# Hydroxyl-assisted dopant diffusion in silica: the water-pressure law

Water enters silica by opening a bridge between two silicon atoms:

$$\mathrm{H_2O(g)} + {\equiv}\mathrm{Si{-}O{-}Si}{\equiv} \;\rightleftharpoons\; 2\,{\equiv}\mathrm{Si{-}OH}.$$

If the resulting hydroxyl groups help a dopant atom to jump, its diffusivity depends on the water pressure in the furnace. Problems 1 to 4 derive this dependence and show how to read it from data. Problems 5 and 6 extend it to a film that starts out moist and apply it to boron during densification.

## Premises and notation

- The temperature $T$ is uniform and constant. Water vapour is an ideal gas at partial pressure $p$, and the reference pressure is $p^\circ$ = 100 kPa.
- The oxide offers $M$ equivalent hydroxyl sites, two for each bridge of the dry network. A fraction $\theta$ of them is occupied.
- Hydroxyl groups do not interact. The two groups made from one water molecule move apart and occupy sites independently.
- The dopant is dilute, neither binds nor consumes hydroxyl, feels no drift force and stays far from the film boundaries.
- Jump lengths, rate constants and equilibrium constants depend on $T$, but not on $p$ or on time.

## Problem 1. The hydroxyl content

(a) Find the equilibrium fraction $\theta$ at pressure $p$, and its dilute limit. (b) Repeat the calculation for groups that stay bound in pairs.

**Solution.** (a) Let $g$ be the free energy of forming one hydroxyl group, including half the cost of opening a bridge. Making $n$ groups takes $n/2$ molecules from the gas, whose chemical potential is $\mu_w=\mu^\circ+k_BT\ln(p/p^\circ)$. The groups can be placed in $\binom{M}{n}$ ways. With Stirling's formula for large $M$, the free energy of film plus gas, per site and relative to the dry state, is

$$f(\theta)=\theta\left(g-\tfrac12\mu_w\right)+k_BT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Its second derivative, $k_BT/[\theta(1-\theta)]$, is positive, so the stationary point is the minimum. Setting $f'(\theta)=0$ gives

$$\frac{\theta}{1-\theta}=\left(\frac{Kp}{p^\circ}\right)^{1/2},\qquad K=\exp\left(-\frac{2g-\mu^\circ}{k_BT}\right).$$

For $Kp/p^\circ\ll1$ the equilibrium fraction becomes

$$\theta_e=\left(\frac{Kp}{p^\circ}\right)^{1/2}. \tag{1}$$

The full solution is $\theta=\theta_e/(1+\theta_e)$, so Eq. (1) exceeds it by a relative amount equal to $\theta_e$.

(b) A bound pair occupies one bridge and uses one whole water molecule. The first term of the free energy per bridge is then $\theta_p(g_p-\mu_w)$, where $\theta_p$ is the fraction of bridges carrying a pair and $g_p$ is the pair's formation free energy. The same minimisation gives $\theta_p/(1-\theta_p)\propto p$. The square root in Eq. (1) therefore comes from placing the two groups independently.

## Problem 2. The mean jump rate

A dopant atom has $z$ hydroxyl sites around it. It jumps unassisted at a total rate $\Gamma_0$. In addition, each set of $m$ occupied neighbouring sites, with $1\le m\le z$, opens a parallel channel of rate $\Gamma_1$. The occupation pattern is renewed much faster than the atom jumps in any of these configurations. Find the mean jump rate $\Gamma$.

**Solution.** Fast renewal means that the atom jumps at the rate averaged over all patterns. The number $j$ of occupied neighbours follows a binomial distribution, and $j$ groups contain $\binom{j}{m}$ sets of size $m$. The mean number of open channels is

$$\sum_{j=m}^{z}\binom{j}{m}\binom{z}{j}\theta^j(1-\theta)^{z-j}=\binom{z}{m}\theta^m.$$

To obtain the right side, count by sets of sites: there are $\binom{z}{m}$ of them, and each is fully occupied with probability $\theta^m$. Rates of parallel channels add, so

$$\Gamma=\Gamma_0+\Gamma_1\binom{z}{m}\theta^m. \tag{2}$$

## Problem 3. The pressure law

Let all jumps have length $a$ and independent, isotropically distributed directions. Find the diffusivity $D$ as a function of $\theta$, and then of $p$.

**Solution.** Take $x$ along the film normal. A jump at polar angle $\vartheta$ changes $x$ by $a\cos\vartheta$, which has mean zero and mean square $a^2/3$. Cross terms between different jumps average to zero. The mean number of jumps in a time $t$ is $\int_0^t\Gamma\,dt'$, so the mean square displacement is

$$\sigma^2=\frac{a^2}{3}\int_0^t\Gamma\,dt'=2\int_0^tD\,dt',\qquad D=\frac{a^2\Gamma}{6}. \tag{3}$$

Because the displacement is independent of the starting point, $\sigma^2$ is also the amount by which the variance of a depth profile grows. Inserting Eq. (2) gives

$$D=D_{\rm dry}+B\theta^m,\qquad D_{\rm dry}=\frac{a^2\Gamma_0}{6},\qquad B=\frac{a^2\Gamma_1}{6}\binom{z}{m}. \tag{4}$$

At dilute equilibrium with the gas, $\theta=\theta_e$, and Eq. (1) yields the water-pressure law:

$$\boxed{D=D_{\rm dry}+A\,p^{m/2}},\qquad A=B\left(\frac{K}{p^\circ}\right)^{m/2}. \tag{5}$$

For $m=1$ the enhancement $D-D_{\rm dry}$ follows the square root of the pressure, so four times the pressure doubles it. For $m=2$ it is proportional to the pressure.

## Problem 4. Reading off the exponent

(a) Find the slope of $\ln D$ against $\ln p$. (b) Equilibrium diffusivities $D_1$, $D_2$, $D_3$ are known at pressures $p_1$, $rp_1$, $r^2p_1$, with $r>1$. Find $m$ and $D_{\rm dry}$.

**Solution.** (a) The two terms of Eq. (5) are equal at the crossover pressure $p_\times=(D_{\rm dry}/A)^{2/m}$. Differentiation gives

$$\frac{d\ln D}{d\ln p}=\frac{m/2}{1+(p_\times/p)^{m/2}}.$$

The slope is $m/4$ at the crossover and approaches $m/2$ for $p\gg p_\times$. Doubling the slope of the total diffusivity thus underestimates $m$.

(b) Differences remove the dry term. With $q=r^{m/2}$, we have $D_2-D_1=Ap_1^{m/2}(q-1)$ and $D_3-D_2=Ap_1^{m/2}q(q-1)$. Their ratio is $q$, so

$$m=\frac{2}{\ln r}\ln\frac{D_3-D_2}{D_2-D_1},\qquad D_{\rm dry}=D_1-\frac{D_2-D_1}{q-1}. \tag{6}$$

## Problem 5. A film that starts out moist

A film begins its anneal with a hydroxyl fraction $\theta_0\ll1$ that differs from $\theta_e$. Assume that exchange at the surface is the slow step, so that $\theta$ stays uniform through the film and Eq. (4) holds at each instant. Assume mass-action kinetics for this exchange. Find $\sigma^2(t)$ for $m=1$.

**Solution.** Releasing a water molecule takes two groups, so release lowers $\theta$ at a rate $\kappa\theta^2$. The constant $\kappa$ includes the film's ratio of surface to volume. Uptake is proportional to $p$ and must balance release at equilibrium, which fixes its rate as $\kappa\theta_e^2$. Hence

$$\frac{d\theta}{dt}=-\kappa\left(\theta^2-\theta_e^2\right).$$

Substitute $\theta=\dot w/(\kappa w)$, where the dot is the time derivative. The quadratic terms cancel and leave $\ddot w=\kappa^2\theta_e^2w$. With $w(0)=1$ and $\dot w(0)=\kappa\theta_0$,

$$w=\cosh u+\rho\sinh u,\qquad u=\kappa\theta_et,\qquad \rho=\frac{\theta_0}{\theta_e}.$$

In dry gas, $\theta_e\to0$ and this becomes $w=1+\kappa\theta_0t$. In both cases $\int_0^t\theta\,dt'=(\ln w)/\kappa$, so Eqs. (3) and (4) give

$$\sigma^2=2D_{\rm dry}t+\frac{2B}{\kappa}\ln w. \tag{7}$$

A film in equilibrium from the start has $\rho=1$ and $\ln w=u$. Equation (7) then reduces to $\sigma_{\rm eq}^2=2(D_{\rm dry}+A\sqrt p)\,t$, in agreement with Eq. (5). For $p>0$ the difference between the two is

$$\sigma^2-\sigma_{\rm eq}^2=\frac{2B}{\kappa}\ln\left[\frac{1+\rho}{2}+\frac{1-\rho}{2}e^{-2u}\right]. \tag{8}$$

For $\theta_0>\theta_e$ it rises from zero towards $(2B/\kappa)\ln[(1+\rho)/2]$. The initial excess of hydroxyl over equilibrium thus adds a bounded amount to the variance, and at late times the variance grows at the rate set by the pressure law.

## Problem 6. Boron in moist deposited oxide during densification

A deposited oxide containing a thin boron-doped layer is densified at 850 °C for 1800 s. The gas is either dry or carries water at 1, 10 or 100 kPa. Treat the film as a model oxide with $m=1$ and the following assumed parameters at this temperature. All results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Jump length $a$ | 0.3 nm |
| Neighbouring sites $z$ | 4 |
| Unassisted rate $\Gamma_0$ | 0.01 s⁻¹ |
| Rate per assisted channel $\Gamma_1$ | 100 s⁻¹ |
| Equilibrium constant $K$ | 1 × 10⁻⁶ |
| Initial hydroxyl fraction $\theta_0$ | 0.01 |
| Exchange constant $\kappa$ | 10 s⁻¹ |

(a) Find the constants of the pressure law. (b) Find the boron spread in each gas, for the initially moist film and for a film in equilibrium throughout. (c) What exponent results if the spreads of the moist film are analysed as though it had been in equilibrium?

**Solution.** (a) Equation (4) gives $D_{\rm dry}$ = 1.50 × 10⁻¹⁸ cm²/s and $B$ = 6.00 × 10⁻¹⁴ cm²/s. Equation (5) becomes

$$D=D_{\rm dry}+A\sqrt{p^\circ}\,\sqrt{p/p^\circ},$$

with $A\sqrt{p^\circ}$ = 6.00 × 10⁻¹⁷ cm²/s. The crossover lies at $p_\times$ = 62.5 Pa, so the assisted channel carries most of the equilibrium diffusivity in all three moist gases. At the highest pressure, the dilute form of Eq. (1) overestimates the hydroxyl fraction by 0.10 %.

(b) The table lists the equilibrium diffusivity from Eq. (5), the spread $\sigma_{\rm eq}$ of a film in equilibrium throughout, and the spread $\sigma$ of the initially moist film from Eq. (7).

| $p$ (kPa) | $D$ (cm²/s) | $D/D_{\rm dry}$ | $\sigma_{\rm eq}$ (nm) | $\sigma$ (nm) |
|---|---|---|---|---|
| 0 | 1.50 × 10⁻¹⁸ | 1 | 0.735 | 2.60 |
| 1 | 7.50 × 10⁻¹⁸ | 5 | 1.64 | 2.72 |
| 10 | 2.05 × 10⁻¹⁷ | 13.6 | 2.71 | 3.27 |
| 100 | 6.15 × 10⁻¹⁷ | 41 | 4.71 | 4.92 |

In dry gas the initial moisture widens the spread by a factor of 3.54, because it assists jumps while it leaves the film. The ratio $\sigma/\sigma_{\rm eq}$ falls from row to row. At the highest pressure the initial excess of hydroxyl over equilibrium adds 4.5 % to the spread.

Compared with a film in equilibrium throughout, the initially moist film has the larger spread at every water pressure in the plot, drawn for $\theta_0$ = 0.01 and an anneal of 1800 s at 850 °C. At low pressure the initial moisture holds $\sigma$ near its dry-gas value of 2.60 nm, even at the crossover $p_\times$, where $\sigma_{\rm eq}$ is already rising. The two curves approach each other at high pressure, where the hydroxyl supplied by the gas accounts for most of the spread.

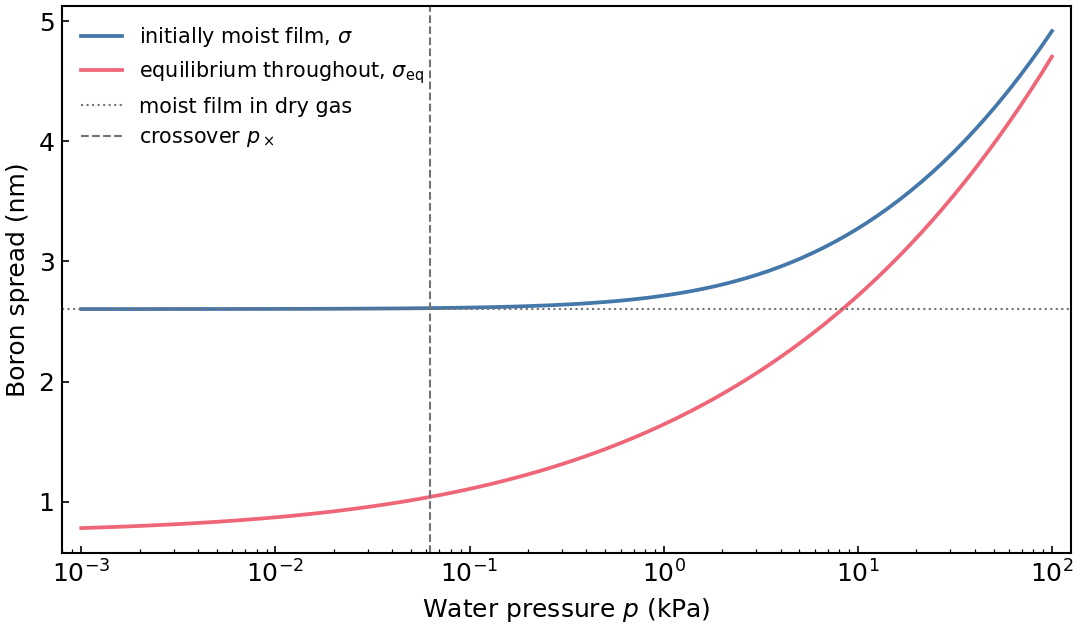

(c) Applied to the three equilibrium diffusivities in moist gas, Eq. (6) returns $m=1$. Applied to the time averages $\sigma^2/(2t)$ of the moist film, it returns an apparent exponent of 1.21. This is too large because the extra variance of Eq. (8) depends on pressure and does not cancel in the differences.

The square-root law describes the model oxide once its hydroxyl content has reached equilibrium with the gas. In that state at 850 °C, raising the water pressure from 1 to 100 kPa multiplies the enhancement $D-D_{\rm dry}$ of the boron diffusivity by 10, and the total diffusivity by 8.20.